# Interstitial sites in close-packed and body-centred cubic metals

**Problem.** Find the number per atom and the radius of the tetrahedral and octahedral sites in a close packing of equal spheres with any stacking sequence, and in the body-centred cubic (bcc) packing. Show that no hole has been missed. Apply the result to hydrogen in a model of a niobium wiring line.

## 1. Premises and conventions

**P1. Host.** The atoms are equal rigid spheres of radius $R$ at fixed positions in an infinite crystal. Nearest neighbours touch, so their centres are a distance $D=2R$ apart. The position of an atom means the position of its centre.

**P2. Size of a site.** Let $d(\mathbf x)$ be the distance from a point $\mathbf x$ to the nearest atom. A guest sphere of radius $r$ centred at $\mathbf x$ overlaps no host sphere if $r+R\le d(\mathbf x)$. The radius of a site is the largest such $r$:

$$\frac rR=\frac{d(\mathbf x)}{R}-1. \tag{1}$$

**P3. Kinds of site.** A tetrahedral site (T) is the centre of a tetrahedron formed by the four atoms closest to it. An octahedral site (O) is the centre of an octahedron formed by the six atoms closest to it. The polyhedra need not be regular.

**P4. Holes.** A hole is a local maximum of $d(\mathbf x)$, that is, a point where the guest cannot be enlarged by a small shift of its centre. Whether a given site is a hole has to be proved.

**P5. Counting.** A point shared by $k$ cells counts $1/k$ in each. The numbers of sites per host atom are $n_T$ and $n_O$, and the volume per host atom is $\Omega$.

## 2. A test for holes and a test for completeness

### Step 1. Which points are holes

Let the atoms nearest to $\mathbf x$ be at $\mathbf v_1,\dots,\mathbf v_m$, all at the distance $\rho=d(\mathbf x)$. A bounded region contains finitely many atoms, so every other atom is farther away by a finite margin. After a sufficiently small shift $\boldsymbol\delta$ the nearest atom is therefore still one of the $\mathbf v_i$. Expanding $|\mathbf x+\boldsymbol\delta-\mathbf v_i|^2$ and taking the smallest value gives

$$d(\mathbf x+\boldsymbol\delta)^2=\rho^2+|\boldsymbol\delta|^2-2\max_i\,\boldsymbol\delta\cdot(\mathbf v_i-\mathbf x). \tag{2}$$

Consider the convex hull of the $\mathbf v_i$, the smallest convex body that contains them. There are two cases.

*The point lies strictly inside the hull.* Then a ball of some radius $b>0$ about $\mathbf x$ lies in the hull, and so does the point $\mathbf x+b\boldsymbol\delta/|\boldsymbol\delta|$. A linear function takes its largest value over the hull at a vertex, so the maximum in (2) is at least $b|\boldsymbol\delta|$. Hence

$$d(\mathbf x+\boldsymbol\delta)^2\le\rho^2-|\boldsymbol\delta|\,\bigl(2b-|\boldsymbol\delta|\bigr),$$

which is less than $\rho^2$ for every small nonzero shift. The point is a hole.

*The point does not lie strictly inside the hull.* Then there is a plane through $\mathbf x$ with the whole hull on one side of it or in it. For $\boldsymbol\delta$ along the normal that points away from that side, every product $\boldsymbol\delta\cdot(\mathbf v_i-\mathbf x)$ is zero or negative. Equation (2) gives $d^2\ge\rho^2+|\boldsymbol\delta|^2$, and the point is not a hole.

**Lemma 1.** A point is a hole if and only if it lies strictly inside the convex hull of its nearest atoms.

We call this hull the *cage* of the hole. It has a positive volume, and its vertices lie on a sphere of radius $\rho$ that has no atom centre in its interior.

### Step 2. Cages do not overlap

Take two different holes at $\mathbf c$ and $\mathbf c'$, with nearest-atom distances $\rho$ and $\rho'$, and form

$$f(\mathbf x)=\bigl(|\mathbf x-\mathbf c|^2-\rho^2\bigr)-\bigl(|\mathbf x-\mathbf c'|^2-\rho'^2\bigr).$$

The terms in $|\mathbf x|^2$ cancel, leaving $f=2\,\mathbf x\cdot(\mathbf c'-\mathbf c)+\text{const}$. Thus $f=0$ is a plane.

At a vertex of the first cage the first bracket vanishes. The second bracket is not negative, because no atom is closer to $\mathbf c'$ than $\rho'$. So $f\le0$ at all vertices of the first cage and, by convexity, throughout it. The same argument gives $f\ge0$ throughout the second cage. The plane separates the two cages, which therefore have no volume in common.

**Lemma 2.** If the cages already found have a total volume $\Omega$ per atom, there is no further hole.

Indeed, cages that do not overlap and that have this total volume fill space. A further hole would bring a cage of positive volume, which would have to overlap one of them.

## 3. Close packings

### Step 3. Geometry of the layers

A close-packed layer is a triangular lattice with the primitive vectors

$$\mathbf a_1=D\,(1,0,0),\qquad \mathbf a_2=D\left(\tfrac12,\tfrac{\sqrt3}{2},0\right).$$

Its primitive cell has the area $\tfrac{\sqrt3}{2}D^2$ and contains one atom and two equilateral triangles. The centroids of the triangles are at $\mathbf s$ and $2\mathbf s$, where

$$\mathbf s=\tfrac13(\mathbf a_1+\mathbf a_2),\qquad |\mathbf s|^2=\tfrac19\left(D^2+D^2+2\cdot\tfrac12D^2\right)=\tfrac13D^2 .$$

Call the lattice points A, the lattice shifted by $\mathbf s$ B, and the lattice shifted by $2\mathbf s$ C. Since $3\mathbf s$ is a lattice vector, a further shift returns to A. Each point of one set is the centroid of a triangle of each of the other two sets, at the lateral distance $D/\sqrt3$ from its three corners.

A close packing is a stack of such layers in which each atom rests on three atoms of the layer below. The layer above an A layer thus lies over B or over C. The contact condition fixes the layer spacing $h$:

$$h^2+\tfrac13D^2=D^2,\qquad h=\sqrt{\tfrac23}\,D. \tag{3}$$

The volume per atom is the cell area times the spacing:

$$\Omega_{\rm cp}=\frac{\sqrt3}{2}D^2h=\frac{D^3}{\sqrt2}=4\sqrt2\,R^3. \tag{4}$$

A half turn about the layer normal through an A atom leaves A unchanged and exchanges B with C. Every slab between two adjacent layers is therefore congruent to the slab with A at $z=0$ and B at $z=h$, whatever the stacking sequence. There is one slab per layer, so the number of sites per atom equals the number of sites per primitive cell of this slab.

### Step 4. Tetrahedral sites

The B atom at $\mathbf s+h\hat{\mathbf z}$ touches the A atoms at $\mathbf 0$, $\mathbf a_1$ and $\mathbf a_2$, which touch one another. The four form a regular tetrahedron of edge $D$. A point equidistant from the three A atoms lies on the vertical line through $\mathbf s$. It is equally far from the B atom if its height $z$ satisfies

$$z^2+\tfrac13D^2=(h-z)^2 .$$

By (3), $\tfrac13D^2=\tfrac12h^2$. The equation becomes $2hz=\tfrac12h^2$, so that $z=h/4$ and

$$d_T=\tfrac34h=\tfrac34\sqrt{\tfrac23}\,(2R)=\sqrt{\tfrac32}\,R. \tag{5}$$

The other atoms of the two layers have larger lateral distances and are farther away. The atoms of all other layers are at least $5h/4$ away, which exceeds $d_T$. The four vertices are thus the nearest atoms. The point is their centroid and lies strictly inside the tetrahedron, so it is a hole by Lemma 1.

Now apply the inversion through the point $2\mathbf s+\tfrac12h\hat{\mathbf z}$:

$$\mathbf x\;\to\;4\mathbf s+h\hat{\mathbf z}-\mathbf x .$$

Because $4\mathbf s$ differs from $\mathbf s$ by a lattice vector, this operation exchanges the two layers. It turns the tetrahedron into one with its base in the B layer and its apex on an A atom. The centre of the new tetrahedron lies over an A position at the height $3h/4$, and (5) holds for it too.

Each cell of the slab has one B atom serving as an upper apex and one A atom serving as a lower apex. Therefore $n_T=2$.

### Step 5. Octahedral sites

The inversion centre itself lies over a C position at the height $h/2$. It has three A atoms below it and three B atoms above it, each at the lateral distance $D/\sqrt3$. All six are at the same distance:

$$d_O^2=\tfrac13D^2+\tfrac14h^2=\tfrac13D^2+\tfrac16D^2=\tfrac12D^2,\qquad d_O=\sqrt2\,R. \tag{6}$$

The other atoms of the two layers again have larger lateral distances. All other layers are at least $3h/2$ away, which exceeds $d_O=\tfrac{\sqrt3}{2}h$.

Any two of the three A atoms are a distance $D$ apart, and $d_O^2+d_O^2=D^2$. By the converse of Pythagoras' theorem, the three vectors from the site to these atoms are mutually perpendicular. The inversion places the three B atoms at the opposite vectors. The six atoms therefore form a regular octahedron with the site at its centre, and the site is a hole by Lemma 1.

There is one C position per cell. Therefore $n_O=1$.

### Step 6. Completeness

The tetrahedron has the base area $\tfrac{\sqrt3}{4}D^2$ and the height $h$. The octahedron consists of eight corner pyramids, each with three perpendicular edges of length $d_O$. With (3), (4) and (6),

$$V_T=\frac13\cdot\frac{\sqrt3}{4}D^2h=\frac16\,\Omega_{\rm cp},\qquad V_O=8\cdot\frac{d_O^3}{6}=\frac{\sqrt2}{3}D^3=\frac23\,\Omega_{\rm cp}.$$

The total cage volume per atom is

$$2V_T+V_O=\left(\tfrac13+\tfrac23\right)\Omega_{\rm cp}=\Omega_{\rm cp}.$$

The cages fill every slab, and by Lemma 2 there is no further hole.

No step used the order of the layers. The result therefore holds for the face-centred cubic (fcc) sequence ABC, for the hexagonal sequence AB with the axial ratio $2h/D=\sqrt{8/3}$, and for any faulted sequence.

### Step 7. Check in the fcc cell

The fcc cube of edge $a$ holds $8/8+6/2=4$ atoms. They touch along a face diagonal, so $a=2\sqrt2\,R$.

The body centre and the twelve edge midpoints each have six neighbours at $a/2=\sqrt2\,R$. They give $1+12/4=4$ octahedral sites, or one per atom.

The centres of the eight small cubes of edge $a/2$ each have four neighbours at $\sqrt3\,a/4=\sqrt{3/2}\,R$. They give 8 tetrahedral sites, or two per atom. Both counts and both distances agree with Steps 4 and 5.

## 4. The bcc packing

### Step 8. Cell and contact condition

Coordinates in this section are in units of the cube edge $a$. With integers $l,m,n$, the corner atoms are at $(l,m,n)$ and the body-centre atoms at $(l+\tfrac12,m+\tfrac12,n+\tfrac12)$. The cube holds $8/8+1=2$ atoms.

The shortest distance between atoms is half a body diagonal, so $2R=\sqrt3\,a/2$. Hence

$$a=\frac{4R}{\sqrt3},\qquad \Omega_{\rm bcc}=\frac{a^3}{2}=\frac{32}{3\sqrt3}\,R^3. \tag{7}$$

### Step 9. Tetrahedral sites

Follow the line $(\tfrac12,y,0)$ in a cube face, from the edge midpoint at $y=0$ to the face centre at $y=\tfrac12$. The nearest corner atoms are $(0,0,0)$ and $(1,0,0)$, at the squared distance $(\tfrac14+y^2)a^2$. The nearest body-centre atoms are $(\tfrac12,\tfrac12,\pm\tfrac12)$, at the squared distance $[\tfrac14+(\tfrac12-y)^2]a^2$.

The first distance grows with $y$ and the second shrinks. The smaller of the two is largest where they are equal, at $y=\tfrac14$. At the point $(\tfrac12,\tfrac14,0)$,

$$d_T=a\sqrt{\tfrac14+\tfrac1{16}}=\frac{\sqrt5}{4}\,a=\sqrt{\tfrac53}\,R. \tag{8}$$

To confirm that no other atom is as close, write the squared distances from this point to all corner atoms and to all body-centre atoms, in units of $a^2$:

$$\left(l-\tfrac12\right)^2+\left(m-\tfrac14\right)^2+n^2,\qquad l^2+\left(m+\tfrac14\right)^2+\left(n+\tfrac12\right)^2 .$$

Minimising term by term, each expression takes its least value $\tfrac5{16}$ for the two atoms already named. Its next value is $\tfrac{13}{16}$.

The four nearest atoms form a tetrahedron with two opposite edges of length $a$ and four edges of length $\sqrt3\,a/2$, so it is not regular. The mean of the four positions is $(\tfrac12,\tfrac14,0)$. The site is thus the centroid, lies strictly inside the tetrahedron, and is a hole by Lemma 1.

The fourfold axis through the face centre generates four such sites in the face:

$$\left(\tfrac12,\tfrac14,0\right),\quad\left(\tfrac34,\tfrac12,0\right),\quad\left(\tfrac12,\tfrac34,0\right),\quad\left(\tfrac14,\tfrac12,0\right).$$

By cubic symmetry all six faces carry four sites, and each face is shared by two cubes. The cell has $6\cdot4/2=12$ sites for 2 atoms. Therefore $n_T=6$.

### Step 10. Completeness

The volume of the tetrahedron is one sixth of the absolute value of the determinant of the three edge vectors that leave the atom at the origin:

$$V_T=\frac{a^3}{6}\left|\det\begin{pmatrix}1&0&0\\[2pt] \tfrac12&\tfrac12&\tfrac12\\[2pt] \tfrac12&\tfrac12&-\tfrac12\end{pmatrix}\right|=\frac{a^3}{6}\cdot\frac12=\frac{a^3}{12}.$$

Then $6V_T=a^3/2=\Omega_{\rm bcc}$. The tetrahedra fill space, and by Lemma 2 the tetrahedral sites are the only holes of the bcc packing.

### Step 11. Octahedral sites

At the face centre $(\tfrac12,\tfrac12,0)$ the squared distances to the corner atoms and to the body-centre atoms are, in units of $a^2$,

$$\left(l-\tfrac12\right)^2+\left(m-\tfrac12\right)^2+n^2,\qquad l^2+m^2+\left(n+\tfrac12\right)^2 .$$

The least value, $\tfrac14$, belongs to the two body-centre atoms $(\tfrac12,\tfrac12,\pm\tfrac12)$. The next, $\tfrac12$, belongs to the four corners of the face. All other atoms have values of at least $\tfrac54$.

The six closest atoms thus form an octahedron that is compressed along the face normal, with two axial atoms at $a/2$ and four equatorial atoms at $a/\sqrt2$. By P2 the two axial atoms set the size:

$$d_O=\frac a2=\frac{2}{\sqrt3}\,R. \tag{9}$$

The lattice translation $(-\tfrac12,-\tfrac12,\tfrac12)$ carries this face centre to the edge midpoint $(0,0,\tfrac12)$. Face centres and edge midpoints are therefore equivalent. The cell has $6/2+12/4=6$ such sites for 2 atoms. Therefore $n_O=3$.

### Step 12. The bcc octahedral site is a saddle point

The convex hull of the two nearest atoms is a line segment, which has no interior. By Lemma 1 the site is not a hole, in agreement with Step 10.

For a small shift by the lengths $\xi$ and $\eta$ in the face and $\zeta$ along its normal,

$$d^2=\xi^2+\eta^2+\left(\frac a2-|\zeta|\right)^2 .$$

The distance $d$ falls along the normal and rises in every direction within the face, so the site is a saddle point. By Step 9, $d$ continues to rise along the line $(\tfrac12,y,0)$ until it reaches the tetrahedral site, a distance $a/4$ away. The tetrahedral site is therefore the larger of the two.

This geometry also checks the counts. The two axial atoms form a tetrahedron of Step 9 with each of the four edges of the face, so each octahedron consists of four tetrahedra. Each tetrahedron has two edges of length $a$, and each of these is the axis of one octahedron. Counting the pairs of a tetrahedron and an octahedron that contains it in both ways gives $4n_O=2n_T$, which $n_O=3$ and $n_T=6$ satisfy.

## 5. Result

Inserting (5), (6), (8) and (9) into (1) gives the radii. They hold under P1 to P5, that is, for equal, rigid, touching spheres that the guest does not displace.

| Packing | Site | Number per atom | Atoms touching the guest | $r/R$ | Value | Character |
|---|---|---|---|---|---|---|
| close-packed | octahedral | 1 | 6 | $\sqrt2-1$ | 0.414 | hole |
| close-packed | tetrahedral | 2 | 4 | $\sqrt{3/2}-1$ | 0.225 | hole |
| bcc | octahedral | 3 | 2 | $2/\sqrt3-1$ | 0.155 | saddle point |
| bcc | tetrahedral | 6 | 4 | $\sqrt{5/3}-1$ | 0.291 | hole |

The largest guest that fits anywhere in a packing sits at a maximum of $d$, which is a hole. Since the lists of holes are complete, its radius is 0.414 $R$ in a close packing and 0.291 $R$ in bcc.

The fraction of space filled by the host spheres is $\tfrac43\pi R^3/\Omega$. From (4) it is $\pi/(3\sqrt2)$ ≈ 0.740 for a close packing, and from (7) it is $\sqrt3\,\pi/8$ ≈ 0.680 for bcc. The bcc packing thus has the larger empty fraction but, at equal $R$, the smaller largest hole. Its empty volume is divided among six cages per atom, against three in a close packing.

## 6. Numerical illustration: hydrogen in a model niobium line

**Model.** Represent a niobium wiring line by a rigid bcc packing with an assumed cube edge $a$ = 0.33 nm. Represent hydrogen by a hard sphere with an assumed radius $r_{\rm H}$ = 0.04 nm. The line is 100 nm wide, 50 nm thick and 1000 nm long, and it holds $c_{\rm H}$ = 0.03 hydrogen atoms per metal atom. The site densities of the infinite crystal are assigned to its whole volume. All results below belong to this model.

**Sizes.** By (7) the host radius is $R=\sqrt3\,a/4$ = 0.143 nm. The table gives the site radii:

- tetrahedral: $r_T=(\sqrt{5/3}-1)R$ = 0.0416 nm;
- octahedral: $r_O=(2/\sqrt3-1)R$ = 0.0221 nm.

Since $r_O<r_{\rm H}<r_T$, the hydrogen sphere fits a tetrahedral site, with a radial clearance of 0.0016 nm. At an octahedral site it would overlap each of the two axial atoms by 0.018 nm. It would clear the four equatorial atoms, which leave room for a radius $a/\sqrt2-R$ = 0.0905 nm. Of the two kinds of site, hydrogen in this model therefore takes the tetrahedral one.

Two curves cross just above the hydrogen radius $r_{\rm H}$ = 0.04 nm: they give the guest radius allowed by the nearest corner atoms and by the nearest body-centre atoms along the line $(\tfrac12,y,0)$ of Step 9, for $a$ = 0.33 nm. The lower of the two at each point is $d-R$, which rises from $r_O$ = 0.0221 nm at the octahedral sites $y=0$ and $y=\tfrac12$ to $r_T$ = 0.0416 nm at the crossing, the tetrahedral site $y=\tfrac14$. On this line the hydrogen sphere therefore fits only in a short interval around the tetrahedral site.

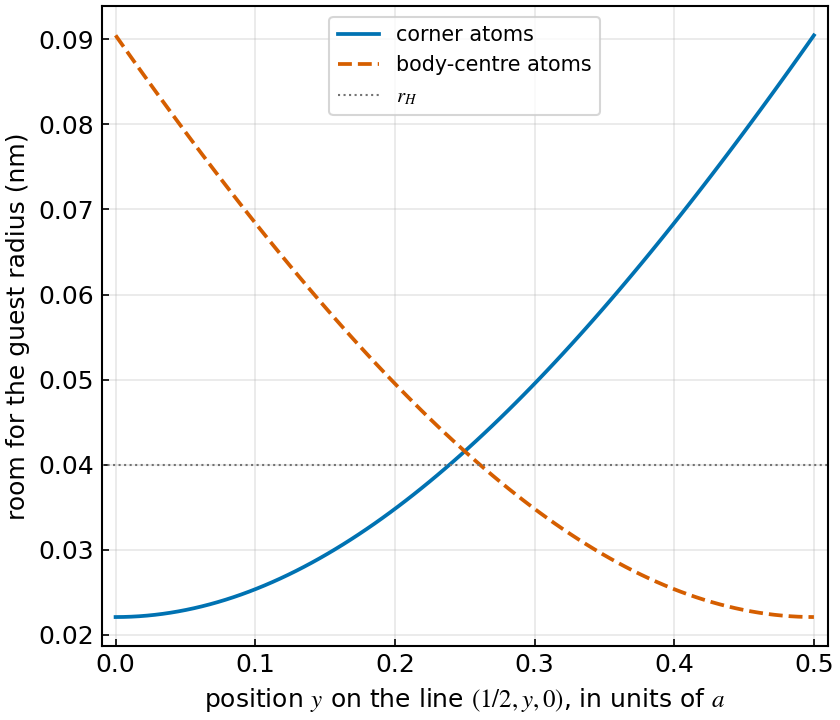

**Numbers.** The density of metal atoms is $2/a^3$ = 5.57 × 10²² cm⁻³. The density of tetrahedral sites is six times this, $12/a^3$ = 3.34 × 10²³ cm⁻³.

Multiplying by the volume of the line gives 2.78 × 10⁸ metal atoms and 1.67 × 10⁹ tetrahedral sites. The number of hydrogen atoms is $c_{\rm H}$ times the number of metal atoms, or 8.35 × 10⁶. With one hydrogen atom per occupied site, the occupied fraction of the tetrahedral sites is

$$\theta=\frac{c_{\rm H}}{n_T}=\frac{c_{\rm H}}{6}.$$

This gives $\theta$ = 0.50 %, or one tetrahedral site in 200.